# Lattice parameter error from sample displacement

A flat cubic film whose surface lies a small distance $s$ below the axis of a Bragg–Brentano goniometer of radius $R$ gives diffraction lines at angles that are too low, and therefore a lattice parameter that is too large. To first order in $s/R$ the two errors are

$$
\delta(2\theta)=-\frac{2s\cos\theta}{R},\qquad
\frac{\delta a}{a}=\frac{s}{R}\,\frac{\cos^2\theta}{\sin\theta}.
$$

The derivation first finds where the displaced film sends its diffracted rays, then finds the goniometer setting at which the detector receives them, and finally puts that setting into Bragg's law.

## Premises and conventions

1. The source focus and the detector slit are points at distance $R$ from the goniometer axis. All rays lie in the plane perpendicular to that axis.
2. The sample surface is flat and parallel to the goniometer axis. Source and slit stand at the same angle $\omega$ above the direction of the surface. The goniometer reports $2\theta_\text{obs}=2\omega$ and has no zero error.
3. The displacement is a parallel shift of the surface along its normal. A positive $s$ means a shift away from the source and the detector, which is called "below the axis" here.
4. The film is a thin sheet lying at the surface, so that its depth adds nothing to $s$. Refraction is left out.
5. The radiation has a single wavelength $\lambda$. Diffraction is kinematic: a line with Bragg angle $\theta$ consists of rays deflected by $2\theta$. The film has many grains, and their orientation density is uniform over the small tilts that occur within the illuminated area.
6. Both $|s|$ and the distances of the illuminated points from the foot of the axis are small compared with $R$. The Bragg angle is held fixed, with $0<\theta<\pi/2$, while terms of first order in these small lengths are kept.

The symbol $\delta$ stands for the observed value minus the true value. Angles in formulas are in radians.

The premises refer to the positions of source and detector relative to the sample. They therefore cover an instrument that moves source and detector about a fixed sample, and equally one that turns the sample by $\omega$ and the detector by $2\omega$ in front of a fixed source.

## Step 1: coordinates and deflection

Put the origin $O$ on the goniometer axis. Let $x$ run along the surface in the plane of the rays and let $y$ run along the outward surface normal. The source $S$, the slit $D$ and a point $P$ of the displaced surface are then

$$
S=(-R\cos\omega,\;R\sin\omega),\qquad
D=(R\cos\omega,\;R\sin\omega),\qquad
P=(x,\,-s).
$$

Two lengths shorten the formulas:

$$
b=R\cos\omega,\qquad v=R\sin\omega+s .
$$

The length $v$ is the height of both source and slit above the displaced surface, and $b$ is their horizontal distance from the origin.

A ray from $S$ to $P$ advances by $b+x$ and descends by $v$. It meets the surface at a grazing angle $\alpha$. A ray from $P$ to $D$ advances by $b-x$ and climbs by $v$. It leaves at a grazing angle $\beta$. Hence

$$
\tan\alpha=\frac{v}{b+x},\qquad \tan\beta=\frac{v}{b-x}.
$$

The first ray points downward by $\alpha$ and the second upward by $\beta$, so the deflection along the path $S\to P\to D$ is

$$
\chi(x)=\alpha+\beta=\arctan\frac{v}{b+x}+\arctan\frac{v}{b-x}.
$$

By premise 5, this path carries diffracted intensity of the line when $\chi(x)=2\theta$. The task is to find the setting $\omega$ that meets this condition.

## Step 2: the symmetric path

Take first the point $x=0$, directly below the axis. Here $\alpha=\beta$, and the condition $\chi=2\theta$ becomes $\alpha=\theta$, or

$$
\tan\theta=\frac{R\sin\omega+s}{R\cos\omega}.
$$

Multiply both sides by $\cos\omega\cos\theta$:

$$
\sin\theta\cos\omega=\cos\theta\sin\omega+\frac{s}{R}\cos\theta .
$$

Move the first term on the right to the left. The difference formula for the sine then gives

$$
\sin(\theta-\omega)=\frac{s}{R}\cos\theta .
$$

No approximation has entered this relation for the symmetric path. For small $s/R$ the sine equals its argument to first order, so

$$
\theta-\omega=\frac{s}{R}\cos\theta .
$$

The observed angle is $2\omega$ and the true one is $2\theta$. Their difference is

$$
\delta(2\theta)=2\omega-2\theta=-\frac{2s\cos\theta}{R}.
$$

The sign has a direct geometric meaning. Lowering the surface at a fixed setting increases the height $v$ while $b$ stays the same. The path to the slit becomes steeper, and its deflection exceeds $2\omega$. To bring the deflection back to $2\theta$, the goniometer must stand at a lower angle.

## Step 3: the central ray of the beam

The incident beam is aimed at the goniometer axis. Its central ray passes through $O$ and meets a lowered surface beyond that point, so it does not follow the symmetric path. The shift has to be checked for this ray as well.

From $O$ the central ray descends by $s$ at the grazing angle $\omega$. It therefore travels a further distance $s/\sin\omega$ and lands at

$$
x_c=s\cot\omega .
$$

Consider the triangle formed by $O$, the landing point $P$ and the slit $D$. Its angles follow from the directions of the rays:

- At $O$, the angle between the continued incident ray and the line to the slit is $2\omega$.
- At $P$, the angle between the direction back to $O$ and the diffracted ray is $\pi-2\theta$, because the deflection is $2\theta$.
- At $D$, the remaining angle is $2\theta-2\omega$.

The side $OP=s/\sin\omega$ lies opposite the angle at $D$, and the side $OD=R$ lies opposite the angle at $P$. The law of sines gives

$$
\sin(2\theta-2\omega)=\frac{s}{R}\,\frac{\sin2\theta}{\sin\omega}.
$$

The right-hand side already contains the small factor $s/R$. To first order, $\omega$ may therefore be replaced by $\theta$ there, and the sine on the left by its argument:

$$
2\theta-2\omega=\frac{s}{R}\,\frac{2\sin\theta\cos\theta}{\sin\theta}=\frac{2s\cos\theta}{R}.
$$

This is the shift found in Step 2. The central ray and the symmetric path agree to first order.

## Step 4: the other illuminated points

The agreement follows from a symmetry of the deflection. Replacing $x$ by $-x$ exchanges $\alpha$ and $\beta$ and leaves their sum unchanged, so $\chi(x)$ is an even function. Its expansion about $x=0$ has no linear term. To obtain the quadratic term, use

$$
\frac{d^2}{dz^2}\arctan\frac{v}{z}=\frac{2vz}{(z^2+v^2)^2}.
$$

Each of the two arctangents contributes this second derivative at $z=b$. Half of their sum is the coefficient of $x^2$:

$$
\chi(x)=\chi(0)+\frac{2bv}{(b^2+v^2)^2}\,x^2+\dots
$$

For $s=0$ the coefficient is $2\sin\omega\cos\omega/R^2$. The quadratic term is thus of second order in $x/R$, and premise 6 drops it. Every illuminated point then sends its diffracted ray to the slit at the same goniometer setting, and the shift of Step 2 holds for the whole line.

Two consequences of the quadratic term help to keep separate errors apart:

- An illuminated stretch of nonzero length gives a contribution at $s=0$ too. This contribution belongs to the flatness of the sample and is no part of the displacement error.
- For the central ray, $x_c=s\cot\omega$ makes the quadratic term proportional to $s^2$. This is why Step 3 differs from Step 2 at second order while the first orders coincide.

## Step 5: from line position to lattice parameter

For a cubic crystal the spacing of the planes $hkl$ is $a/\sqrt N$, with

$$
N=h^2+k^2+l^2 .
$$

Bragg's law, $\lambda=2(a/\sqrt N)\sin\theta$, gives the true lattice parameter

$$
a=\frac{\lambda\sqrt N}{2\sin\theta}.
$$

An evaluation that ignores the displacement inserts the observed half-angle $\omega$ in place of $\theta$:

$$
a_\text{obs}=\frac{\lambda\sqrt N}{2\sin\omega},
\qquad
\frac{a_\text{obs}}{a}=\frac{\sin\theta}{\sin\omega}.
$$

The wavelength and the indices cancel from the ratio. Write $\omega=\theta-\varepsilon$ with small $\varepsilon$. To first order, $\sin\omega=\sin\theta-\varepsilon\cos\theta$, and so

$$
\frac{\delta a}{a}=\frac{a_\text{obs}}{a}-1=\varepsilon\cot\theta .
$$

The quantity $\varepsilon$ is the error of the half-angle with its sign reversed, and it equals half of $-\delta(2\theta)$. Step 2 gives $\varepsilon=(s/R)\cos\theta$. Therefore

$$
\boxed{\;\frac{\delta a}{a}=\frac{s}{R}\,\frac{\cos^2\theta}{\sin\theta}\;}
$$

One factor $\cos\theta$ comes from the geometry of the displaced surface. The factor $\cot\theta$ comes from Bragg's law. For a surface above the axis, $s$ is negative and the lattice parameter comes out too small.

## Step 6: the next order

The relations of Steps 2 and 3 also fix the term that the linear result leaves out. Carrying the expansion of $\sin\theta/\sin(\theta-\varepsilon)$ one order further gives

$$
\frac{a_\text{obs}}{a}=1+\varepsilon\cot\theta+\varepsilon^2\left(\frac12+\cot^2\theta\right)+\dots
$$

On the symmetric path, $\sin\varepsilon=(s/R)\cos\theta$. The sine has no quadratic term, so $\varepsilon=(s/R)\cos\theta$ holds through second order. Insert this and take out the linear result as a factor:

$$
\frac{\delta a}{a}=\frac{s}{R}\frac{\cos^2\theta}{\sin\theta}
\left[1+\frac{s}{R}\,\frac{1+\cos^2\theta}{2\sin\theta}+\dots\right].
$$

For the central ray, the relation of Step 3 reads $\sin2\varepsilon\,\sin(\theta-\varepsilon)=(s/R)\sin2\theta$. Through second order its left-hand side is $2\varepsilon\sin\theta-2\varepsilon^2\cos\theta$. Solving for $\varepsilon$ order by order gives

$$
\varepsilon=\frac{s}{R}\cos\theta+\left(\frac{s}{R}\right)^2\frac{\cos^3\theta}{\sin\theta}+\dots
$$

The additional term, multiplied by $\cot\theta$, changes the bracket to

$$
1+\frac{s}{R}\,\frac{1+3\cos^2\theta}{2\sin\theta}+\dots
$$

In both cases the relative correction to the linear result is proportional to $s/R$.

## Step 7: the high-angle limit

As $\theta$ approaches $\pi/2$, $\cos^2\theta$ tends to zero and $\sin\theta$ to one, so the error vanishes. The rate follows from the complement $\varphi=\pi/2-\theta$:

$$
\frac{\delta a}{a}=\frac{s}{R}\,\frac{\sin^2\varphi}{\cos\varphi}\approx\frac{s}{R}\,\varphi^2 .
$$

The error falls with the square of the angular distance from the limit, because the line shift and the factor $\cot\theta$ each vanish in proportion to $\varphi$.

A constant angular offset $\delta(2\theta)=\zeta$ behaves differently. Its half-angle error is $\zeta/2$, and Bragg's law turns it into

$$
\frac{\delta a}{a}=-\frac{\zeta}{2}\cot\theta\approx-\frac{\zeta}{2}\,\varphi .
$$

This error falls linearly with $\varphi$. A displacement and an angular offset thus leave different signatures in a set of lines.

## Step 8: choosing and combining lines

Define the sensitivity of a line to displacement as

$$
f(\theta)=\frac{\cos^2\theta}{\sin\theta}=\frac{1}{\sin\theta}-\sin\theta .
$$

Its derivative is

$$
f'(\theta)=-\cos\theta\left(1+\frac{1}{\sin^2\theta}\right),
$$

which is negative for $0<\theta<\pi/2$. At a given wavelength, a line at higher angle is less sensitive to displacement than a line at lower angle.

The linear result also turns a permitted error into a height tolerance. If the displacement may contribute at most $\eta$ to $|\delta a/a|$, then

$$
|s|\le\frac{\eta R}{f(\theta)} .
$$

A single line yields one number, $a_\text{obs}$, and this number contains both $a$ and $s$. Two lines with different sensitivities separate them, provided that the film has the same cubic lattice parameter for both. With $a_i=a\,[1+(s/R)f_i]$ for $i=1,2$, form the combination in which the displacement terms cancel:

$$
a_1f_2-a_2f_1=a\,(f_2-f_1).
$$

Hence

$$
a=\frac{a_1f_2-a_2f_1}{f_2-f_1},
\qquad
\frac{s}{R}=\frac{a_2-a_1}{a_1f_2-a_2f_1}.
$$

The second relation follows from $a_2-a_1=a(s/R)(f_2-f_1)$ after division by the combination above. The sensitivities may be evaluated at the observed angles. This changes $f_i$ by a term of order $s/R$, and $f_i$ enters $a_i$ multiplied by $s/R$, so the change in the model for $a_i$ is of second order.

With more than two lines, a plot of $a_\text{obs}$ against $f$ is a straight line under the same premises. Its intercept at $f=0$ is $a$, and its slope is $as/R$.

## Numerical illustration: the 422 line of an aluminium film

Consider a model aluminium film with an assumed cubic lattice parameter of 0.405 nm. The wavelength is 0.154 nm, the goniometer radius is 200 mm, and the surface lies 0.05 mm below the axis. The ratio $s/R$ is 2.50 × 10⁻⁴.

For the 422 line, $N=4^2+2^2+2^2$, which is 24. Bragg's law gives $\sin\theta$ = 0.9314. This value is below one, so the line can be reached at this wavelength. The 111 line, with $N=3$, serves as a low-angle comparison within the same model.

| Quantity | 111 | 422 |
|---|---|---|
| True $2\theta$ (degrees) | 38.453 | 137.312 |
| Sensitivity $f=\cos^2\theta/\sin\theta$ | 2.71 | 0.142 |
| Line shift $\delta(2\theta)$ (degrees) | −0.0271 | −0.0104 |
| Relative error $\delta a/a$ | 6.77 × 10⁻⁴ | 3.56 × 10⁻⁵ |
| Apparent lattice parameter (nm) | 0.405274 | 0.405014 |

The same displacement produces a relative error at 111 that is 19.0 times the error at 422. The line shifts differ by a smaller factor, 2.59, and the factor $\cot\theta$ from Bragg's law supplies the rest.

How much does the lattice parameter error from a fixed displacement depend on the line chosen? The plot shows the linear result for $\delta a/a$ on a logarithmic scale against the true $2\theta$, with $s$ = 0.05 mm and $R$ = 200 mm held fixed and the 111 and 422 lines marked. The error falls over the whole range, and on this scale the curve is steepest at the high-angle end.

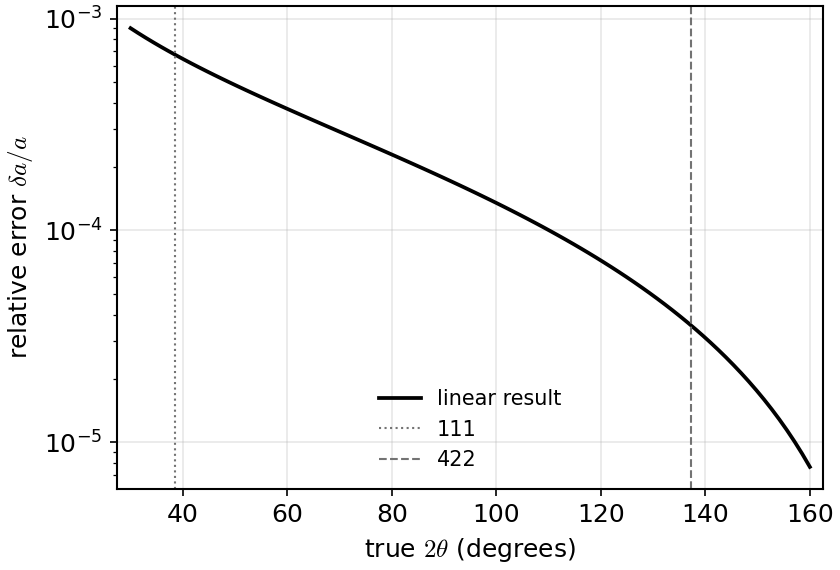

A numerical solution of the path condition for the central ray, without expansion in $s/R$, gives a relative error of 3.5564 × 10⁻⁵ at 422. The linear formula gives 3.5557 × 10⁻⁵. The relative difference between the two is 1.9 × 10⁻⁴, in agreement with the second-order term of Step 6.

The remaining error can be expressed as a temperature change. The compiled linear expansion coefficient of bulk aluminium at 293 K is 23.1 ppm/K (Kaye and Laby Online, NPL). Taken as constant and applied to unconstrained bulk aluminium, it equates the model's apparent expansion at 422 to a heating of 1.54 K. At 111, the same displacement would imitate a heating of 29.3 K.